# Griffiths singularities and rare-region relaxation

**Model and conventions.** Each site of a square lattice is occupied independently with probability $p$. Occupied sites carry Ising spins $s_i=\pm1$ with energy

$$E=-J\sum_{\langle ij\rangle}s_is_j-h\sum_i s_i,\qquad J>0,$$

where the sums run over occupied sites. Write $K=J/k_BT$ and $y=h/k_BT$. $T_c(p)$ is the ordering temperature, and $p_c=$ 0.593 is the site-percolation threshold. For $p<p_c$ every cluster is finite, so $T_c(p)=0$ and the Griffiths range is $0<T<T_c(1)$.

One theorem on percolation is used throughout: for $p<p_c$, the probability that a site belongs to a cluster of at least $n$ sites is at most $\kappa e^{-\zeta n}$, with $\kappa,\zeta>0$.

## Problem 1: How rare is an ordered region?

Find the number $P_L$ of isolated, fully occupied $L\times L$ squares per lattice site.

**Solution.** The $L^2$ sites of the square must be occupied, and its $4L$ outer neighbours must be empty. Occupations are independent, so

$$P_L=p^{L^2}(1-p)^{4L}=e^{-cL^2-4L\ln[1/(1-p)]},\qquad c=\ln(1/p).$$

In $d$ dimensions the same count gives $e^{-cL^d}$ times a surface factor whose exponent is proportional to $L^{d-1}$.

## Problem 2: Where are the zeros of a square's partition function?

Let $T<T_c(1)$. Long-range order of the full lattice enters as the premise $\langle M^2\rangle\ge a^2N^2$ at $h=0$ for large squares, with $N=L^2$, $M=\sum_i s_i$ and $a>0$. Show that zeros of $Z(y)$ approach $y=0$ as $L$ grows.

**Solution.** Put $y=i\theta$. Then $e^{iN\theta}Z(i\theta)$ is a polynomial of degree $N$ in $e^{2i\theta}$. By the Lee–Yang theorem for ferromagnetic couplings, its zeros lie at real angles $\theta_1,\dots,\theta_N$ in $(0,\pi)$. Hence

$$\frac{Z(i\theta)}{Z(0)}=\langle\cos\theta M\rangle=\prod_{k=1}^N\frac{\sin(\theta_k-\theta)}{\sin\theta_k}.$$

The second derivative of the logarithm at $\theta=0$ is $-\langle M^2\rangle$ on the left and $-\sum_k 1/\sin^2\theta_k$ on the right. Therefore

$$\sum_{k=1}^N\frac1{\sin^2\theta_k}=\langle M^2\rangle .$$

The largest term is at least the mean, so

$$\min_k\sin^2\theta_k\le\frac{N}{\langle M^2\rangle}\le\frac1{a^2L^2}.$$

Zeros come in pairs $\theta_k,\ \pi-\theta_k$, because $Z$ is even in $y$. One of them therefore tends to $\theta=0$ as $L\to\infty$.

*Check on a $2\times2$ square.* Here

$$Z(i\theta)=2e^{4K}\cos4\theta+8\cos2\theta+4+2e^{-4K}.$$

At $K=$ 2 the zeros below $\pi/2$ are $\theta=$ 0.393 and 1.18. With their mirror images they give $\sum_k1/\sin^2\theta_k=$ 16.0, and direct differentiation gives $\langle M^2\rangle=$ 16.0.

## Problem 3: Why is the free energy singular but smooth?

For $p<p_c$ and $T<T_c(1)$, show that the free energy per site is infinitely differentiable in real $h$ at $h=0$, yet not analytic there.

**Solution.** Clusters do not interact. With $w_C>0$ the density of clusters of shape $C$, the free energy per site $f$ obeys

$$\varphi(y)=-\frac{f}{k_BT}=\sum_C w_C\ln Z_C(y).$$

*Smoothness.* The $m$-th derivative of $\ln Z_C$ is a cumulant of $M$. Since $|M|\le n_C$, the number of sites in $C$, this cumulant is bounded by a constant times $n_C^m$. The exponential bound on cluster sizes makes $\sum_C w_Cn_C^m$ finite, so every derivative exists on the real axis.

*Non-analyticity.* For $\mathrm{Re}\,y>0$ the Lee–Yang theorem excludes zeros. On compact sets there, $|\ln Z_C|$ is bounded by a constant times $n_C$, so $\varphi$ is analytic in that half-plane.

Suppose $\varphi$ were also analytic in a disc $|y|<r$. By Problem 2, some square has a zero $i\theta_1$ with $0<\theta_1<r$. Approach it along $y=\epsilon+i\theta_1$, $\epsilon\to0^+$:

- The term of this square tends to $-\infty$ in its real part, and its weight is positive.
- For every other cluster $|Z_C(\epsilon+i\theta_1)|\le Z_C(\epsilon)$, so the real parts of the other terms have a sum that is bounded above.

Thus $\mathrm{Re}\,\varphi\to-\infty$ at a point inside the disc, which contradicts analyticity. The point $h=0$ is an essential singularity in this sense: all derivatives are finite, but the function is not analytic.

## Problem 4: What does it cost to flip a square?

An $L\times L$ square with $L\ge2$, free edges and $h=0$ goes from all up to all down by single spin flips. Bound the lowest possible energy barrier.

**Solution.** Breaking a bond raises its energy from $-J$ to $J$.

*Upper bound.* Flip the spins row by row. At most $L+1$ bonds are broken at any moment: $L$ along the wall and one at its step.

*Lower bound.* Every path passes a state with $\lfloor L^2/2\rfloor$ flipped spins. Call a row or column mixed if it contains both signs; it then has a broken bond.

- If all rows or all columns are mixed, at least $L$ bonds are broken.
- Otherwise a uniform row crosses a uniform column, and they share one sign. Spins of the other sign lie within $r$ mixed rows and $q$ mixed columns, so $rq\ge\lfloor L^2/2\rfloor$. The number of broken bonds is at least $r+q\ge2\sqrt{rq}\ge L$.

Hence

$$2L\le\frac{E_{\text{barrier}}}{J}\le2(L+1).$$

At nonzero temperature the energy per wall length is replaced by Onsager's wall tension $\sigma$ along a lattice axis. The flip time used below is

$$\tau_L=\tau_0e^{sL},\qquad s=\frac{\sigma}{k_BT}=\ln\left(e^{2K}\tanh K\right).$$

For $T\to0$, $\sigma$ tends to the cost of one broken bond per lattice spacing, in accord with the bounds. The tension vanishes at $e^{2K}\tanh K=1$, that is, at $k_BT_c(1)/J=\left[\ln\sqrt{1+\sqrt2}\right]^{-1}=$ 2.27.

## Problem 5: How slowly does the Ising autocorrelation decay?

Take reversible single-spin-flip dynamics in equilibrium at $h=0$. Let $C(t)$ be the sum of $\langle s_i(0)s_i(t)\rangle$ over occupied sites, divided by the number of lattice sites. Assume that the flip mode of a square carries a mean weight $w>0$ per spin, independent of $L$. Find the long-time form of $C(t)$.

**Solution.** Under reversible dynamics each spin's autocorrelation is a sum of decaying exponentials with nonnegative weights. The squares therefore give a lower bound:

$$C(t)\ge S(t)=w\sum_{L\ge1}L^2P_L\,e^{-t/\tau_L}.$$

Let $x=\ln(t/\tau_0)$. Apart from the edge factor, the exponent to be minimised is

$$\Phi(L)=cL^2+e^{x-sL}.$$

Setting $\Phi'(L)=0$ gives $sL\,e^{sL}=s^2e^x/2c$. With Lambert's function $W$, defined by $We^W=u$,

$$L_*=\frac{W(u)}s,\qquad u=\frac{s^2e^x}{2c},\qquad \Phi(L_*)=\frac c{s^2}\left(W^2+2W\right).$$

Since $W(u)/\ln u\to1$, the minimum grows as $cx^2/s^2$. This fixes the leading exponent of $S$ from both sides:

- *From above:* terms with $L\le2L_*$ sum to at most $w(2L_*)^3e^{-\Phi(L_*)}$. The remaining terms have the larger leading exponent $4cL_*^2$.
- *From below:* the single term $L=\lceil x/s\rceil$ has $t/\tau_L\le1$. Rounding and the edge factor change its exponent by order $x$.

Thus

$$-\frac{\ln S(t)}{[\ln(t/\tau_0)]^2}\longrightarrow A_\square=\frac{\ln(1/p)}{s^2}.$$

*All clusters.* A cluster of $n$ sites is a planar graph of degree at most 4. The planar separator theorem gives a flipping order whose wall length is at most of order $\sqrt n$, and the canonical-path bound then limits the relaxation time to $\tau_0e^{b\sqrt n}$ for some $b>0$. Splitting the clusters at size $n$ yields

$$C(t)\le\kappa e^{-\zeta n}+\exp\!\left(-\frac{t}{\tau_0}e^{-b\sqrt n}\right).$$

Choose $\sqrt n=(1-\delta)x/b$ with $0<\delta<1$, up to rounding. The second term becomes $\exp[-(t/\tau_0)^\delta]$, which is smaller than the first at long times. Letting $\delta\to0$ afterwards, the decay is

$$C(t)\sim e^{-A[\ln(t/\tau_0)]^2},\qquad \frac{\zeta}{b^2}\le A\le A_\square,$$

where $\sim$ means that $-\ln C/x^2$ stays between these bounds as $t\to\infty$.

For compact regions in $d\ge2$ dimensions with flip time $\tau_0e^{sL^{d-1}}$, the condition $t=\tau_L$ gives $L^{d-1}=x/s$. Their contribution decays as $\exp[-c(x/s)^{d/(d-1)}]$.

## Problem 6: What changes for Heisenberg spins?

Consider isolated, ordered regions of $N$ Heisenberg spins in $d\ge3$, below the ordering temperature of the full lattice. The region density is taken as $e^{-cN}$ to leading exponential order. The total moment has length $mN$, and each spin adds independent noise of variance $2\Gamma\,dt$ to each transverse component. Find the decay.

**Solution.** The transverse moment gains variance $2\Gamma N\,dt$ per component. Division by $(mN)^2$ gives the angular variance $2D_N\,dt$ with $D_N=\Gamma/(m^2N)$. Diffusion on the unit sphere damps the direction as $e^{-2D_Nt}$, so

$$\tau_N=\tau_1N,\qquad \tau_1=\frac{m^2}{2\Gamma}.$$

There is no barrier, because all directions have equal energy. With $N$ spins per region,

$$\int_0^\infty N e^{-cN-t/(\tau_1N)}\,dN=\frac{2t}{c\tau_1}K_2\!\left(2\sqrt{ct/\tau_1}\right),$$

where $K_2$ is the modified Bessel function. Its large-argument form gives

$$C(t)\sim e^{-Bt^{1/2}},\qquad B=2\sqrt{c/\tau_1},$$

to leading exponential order. The dominant size is $N_*=\sqrt{t/(c\tau_1)}$.

## Problem 7: Apply the result below the percolation threshold

Take the site-diluted square-lattice Ising model at $p=$ 0.5 and $k_BT/J=$ 0.5. Find $A_\square$, the time at which the area cost overtakes the edge cost, and the squares' contribution at three times. Assume that $\tau_L=\tau_0e^{sL}$ holds for every $L\ge1$.

**Solution.** Here $p<p_c$ and $T<T_c(1)$, so Problems 3 and 5 apply. The parameters are

$$c=\ln(1/p),\qquad s=\ln\left(e^{2K}\tanh K\right),$$

with values $c=$ 0.693 and $s=$ 3.96. Hence $A_\square=c/s^2=$ 0.0441.

At time $t$ the relevant length is $L_t=\ln(t/\tau_0)/s$. Problem 1 gives the estimate

$$G(t)=cL_t^2+4L_t\ln\frac1{1-p}$$

for $-\ln(S/w)$. The two costs are equal at

$$L_\times=\frac{4\ln(1-p)}{\ln p},\qquad t_\times=\tau_0e^{sL_\times},$$

which gives $L_\times=$ 4 and $t_\times/\tau_0=$ 7.67 × 10⁶. The full sum over squares gives:

| $t/\tau_0$ | $L_t$ | $S/w$ | $-\ln(S/w)$ | $G(t)$ |
|---|---|---|---|---|
| 10⁴ | 2.32 | 3.04 × 10⁻⁵ | 10.4 | 10.2 |
| 10⁸ | 4.65 | 5.63 × 10⁻¹³ | 28.2 | 27.9 |
| 10¹² | 6.97 | 1.33 × 10⁻²² | 50.4 | 53.0 |

In all three rows $G$ agrees with the summed exponent to within a tenth. The first row lies before $t_\times$, where the empty edge costs more than the filled area. The other two lie after it, where the area term $A_\square[\ln(t/\tau_0)]^2$ is the larger part of $G$.

Replacing the full sum over squares by the estimate $G(t)$ is tested in the plot, which shows $-\ln(S/w)$, $G$ and the two costs in $G$ against $t/\tau_0$ at $p=$ 0.5 and $k_BT/J=$ 0.5. The summed exponent rises in steps but stays close to the smooth curve of $G$. The area cost starts below the edge cost, crosses it at $t_\times$ and then grows faster.

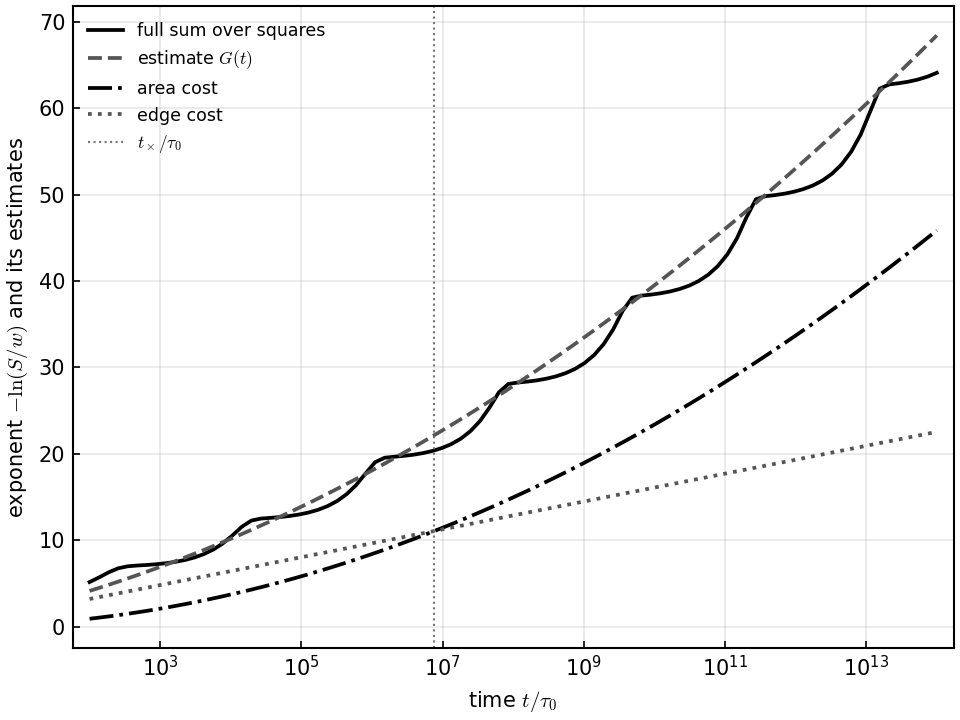

